## Problem

A nitride deposition reactor has been used with ammonia, and ammonia molecules remain adsorbed on its inner wall. The ammonia supply is closed at $t=0$ and the pump keeps running. Derive the time constant with which the wall empties when desorbed molecules can stick again before they are pumped away. Establish how far the quasi-steady gas balance can shift this time constant, and evaluate it for a model reactor.

### Premises and symbols

1. The wall has area $A$ and encloses the volume $V$. It holds $\sigma(t)$ adsorbed molecules per unit area, the same everywhere.
2. Desorption is first order: each adsorbed molecule leaves with probability $1/\tau$ per unit time. The residence time $\tau$ is constant.
3. The coverage is dilute, so occupied sites do not reduce the sticking. A molecule that strikes the wall is adsorbed with constant probability $s>0$ and otherwise returns to the gas at once.
4. The gas has uniform number density $n(t)$ and a Maxwell velocity distribution at the wall temperature $T$.
5. The pump removes $Sn$ molecules per unit time, where $S$ is the pumping speed at the chamber. No ammonia enters from outside or flows back from the pump, and none is consumed by reaction.

The emptying time $\tau_{\rm eff}$ is the time in which $\sigma$ falls by the factor $e$.

## Solution

### (a) Rate of return to the wall

Let $m$ be the molecular mass and $v_x$ the velocity component towards the wall. Molecules with $v_x>0$ strike unit area at the rate

$$
\Phi=n\int_0^\infty v_x\sqrt{\frac{m}{2\pi kT}}\;e^{-mv_x^2/2kT}\,dv_x .
$$

With $u=v_x\sqrt{m/2kT}$ this becomes

$$
\Phi=n\sqrt{\frac{2kT}{m}}\;\frac{1}{\sqrt\pi}\int_0^\infty u\,e^{-u^2}du
=\frac n2\sqrt{\frac{2kT}{\pi m}} ,
$$

because the integral equals $1/2$. The mean speed follows from the Maxwell distribution of speeds, with $u$ now the speed in units of $\sqrt{2kT/m}$:

$$
v=\sqrt{\frac{2kT}{m}}\;\frac{4}{\sqrt\pi}\int_0^\infty u^3e^{-u^2}du
=\sqrt{\frac{8kT}{\pi m}} ,
$$

where the integral is again $1/2$. Comparing the two results gives

$$
\Phi=\frac{nv}{4}.
$$

A fraction $s$ of these impacts leads to adsorption. The whole wall therefore captures $Cn$ molecules per unit time, with

$$
C=\frac{sAv}{4}.
$$

The quantity $C$ has the dimension of a pumping speed. It measures the wall's capture on the same scale as $S$.

### (b) The two balances

The wall loses molecules by desorption and gains them by capture:

$$
A\frac{d\sigma}{dt}=-\frac{A\sigma}{\tau}+Cn .
$$

The gas gains what the wall desorbs and loses molecules to the wall and to the pump:

$$
V\frac{dn}{dt}=\frac{A\sigma}{\tau}-Cn-Sn .
$$

Adding the balances cancels the exchange between wall and gas:

$$
\frac{d}{dt}(A\sigma+Vn)=-Sn .
$$

Only the pump changes the total amount of ammonia, as premise 5 requires.

### (c) Quasi-steady elimination of the gas

In the quasi-steady balance the storage term $V\,dn/dt$ is set to zero. The gas density then follows the coverage:

$$
n=\frac{A\sigma}{\tau\,(S+C)} .
$$

Insert this into the wall balance and divide by $A$:

$$
\frac{d\sigma}{dt}
=-\frac{\sigma}{\tau}\left(1-\frac{C}{S+C}\right)
=-\frac{\sigma}{\tau}\,\frac{S}{S+C}.
$$

The factor $S/(S+C)$ is the probability that a desorbed molecule reaches the pump before it is captured again, since the two competing rates per gas molecule are $S/V$ and $C/V$. The coefficient of $\sigma$ is constant, so

$$
\sigma(t)=\sigma(0)\,e^{-t/\tau_{\rm eff}},\qquad
\tau_{\rm eff}=\tau\,\frac{S+C}{S}.
$$

With $C=sAv/4$ this is

$$
\boxed{\;\tau_{\rm eff}=\tau\left[1+\frac{sAv}{4S}\right]\;}
$$

### (d) Bounds on the quasi-steady result

The step in (c) is now checked against the full pair of balances. Let $N_w=A\sigma$ and $N_g=Vn$ be the numbers of molecules on the wall and in the gas, and define the rates

$$
a=\frac1\tau,\qquad b=\frac CV,\qquad p=\frac SV .
$$

The balances become

$$
\dot N_w=-aN_w+bN_g,\qquad \dot N_g=aN_w-(b+p)N_g .
$$

**Decay rates.** A solution proportional to $e^{-\lambda t}$ requires

$$
P(\lambda)=\lambda^2-(a+b+p)\lambda+ap=0 .
$$

The discriminant is

$$
(a+b+p)^2-4ap=(a-p)^2+b\,(b+2a+2p)>0 ,
$$

so there are two distinct real roots $\lambda_1<\lambda_2$. Their sum and their product are positive; hence both are positive.

**Lower bound.** In these symbols $1/\tau_{\rm eff}=ap/(b+p)$. Substitution gives

$$
P\!\left(\frac{1}{\tau_{\rm eff}}\right)=-\frac{a^2bp}{(b+p)^2}<0 .
$$

An upward parabola is negative between its roots, so $\lambda_1<1/\tau_{\rm eff}<\lambda_2$. The slow time constant $1/\lambda_1$ is therefore longer than $\tau_{\rm eff}$.

**Upper bound.** The sum of the reciprocal roots is

$$
\frac1{\lambda_1}+\frac1{\lambda_2}=\frac{a+b+p}{ap}
=\frac{b+p}{ap}+\frac1p=\tau_{\rm eff}+\frac VS .
$$

Since $1/\lambda_2>0$, both bounds together read

$$
\tau_{\rm eff}<\frac1{\lambda_1}<\tau_{\rm eff}+\frac VS .
$$

The quasi-steady time constant thus differs from the slow time constant of the full balances by less than the gas exchange time $V/S$. The relative difference, referred to $\tau_{\rm eff}$, is less than $V/(S\tau_{\rm eff})$.

**Wall population.** Take $N_w(0)=N_0$ and $N_g(0)=0$. The wall balance then gives the initial slope $\dot N_w(0)=-aN_0$. The combination of the two exponentials with this initial value and slope is

$$
\frac{N_w(t)}{N_0}=\frac{(\lambda_2-a)\,e^{-\lambda_1t}+(a-\lambda_1)\,e^{-\lambda_2t}}{\lambda_2-\lambda_1}.
$$

Because $P(a)=-ab<0$, the rate $a$ lies between the roots and both weights are positive. Integration over all times gives

$$
\int_0^\infty\frac{N_w}{N_0}\,dt=\frac{\lambda_1+\lambda_2-a}{\lambda_1\lambda_2}
=\frac{b+p}{ap}=\tau_{\rm eff}.
$$

This integral is the mean total time that an initially adsorbed molecule spends on the wall. It equals $\tau_{\rm eff}$ without the quasi-steady step.

### (e) Consequences for pumping

The result can be split into two terms:

$$
\tau_{\rm eff}=\tau+\frac{C\tau}{S}.
$$

The second term is the contribution of readsorption and is inversely proportional to $S$. The first term remains when $S\to\infty$. For $C\gg S$ the second term dominates, and emptying is limited by readsorption. For $C\ll S$ the emptying time approaches $\tau$.

### (f) Numerical illustration

The model reactor has a wall at $T$ = 350 K, with $A$ = 1.2 m², $V$ = 0.05 m³ and $S$ = 0.1 m³/s. The mass of an ammonia molecule is 17.03 amu. The sticking probability $s$ = 0.01 and the residence time $\tau$ = 2 s are assumed parameters. The results below therefore belong to this model.

**Mean speed.**

$$v=\sqrt{\frac{8kT}{\pi m}}$$

This gives $v$ = 660 m/s.

**Capture by the wall.** From $C=sAv/4$ one obtains $C$ = 1.98 m³/s. The ratio to the pumping speed is $C/S$ = 19.8, so a gas molecule is more likely to be captured by the wall than to be pumped away.

**Emptying time.**

$$\tau_{\rm eff}=\tau\left(1+\frac CS\right)$$

This gives **$\tau_{\rm eff}$ = 41.6 s**.

**Check of the quasi-steady step.** The gas exchange time is $V/S$ = 0.500 s, which is 1.20 % of $\tau_{\rm eff}$. The smaller root of $P$ gives the slow time constant $1/\lambda_1$ = 42.1 s, inside the bounds of part (d). At $t=\tau_{\rm eff}$ the full solution leaves the fraction 0.3679 of the initial molecules on the wall, compared with $e^{-1}$ = 0.3679 from the quasi-steady law.

**Time to a cleaner wall.** To reduce the coverage by a factor $r$ = 1000, the quasi-steady law requires

$$t_r=\tau_{\rm eff}\ln r .$$

The result is $t_r$ = 287 s. With $s=0$ for returning molecules, the same reduction would take $\tau\ln r$ = 13.8 s.

**Effect of a larger pump.** Doubling $S$ halves the readsorption term and leaves $\tau$ unchanged. The emptying time becomes 21.8 s, which is more than half of its former value because of the unchanged term $\tau$.

The emptying time $\tau_{\rm eff}$ is compared with its two terms, $C\tau/S$ and $\tau$, as the pumping speed $S$ varies with $T$ = 350 K, $A$ = 1.2 m², $s$ = 0.01 and $\tau$ = 2 s held fixed. At small $S$ it follows the readsorption term, and at large $S$ it levels off at the residence time. The two terms are equal at $S=C$ = 1.98 m³/s, where the emptying time is $2\tau$.

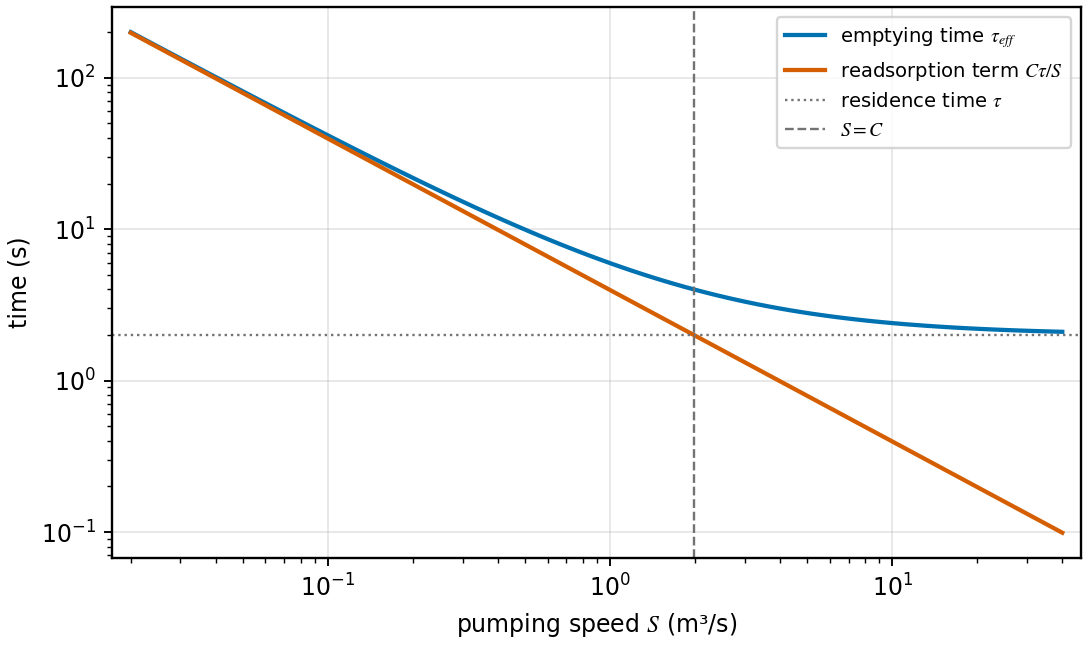

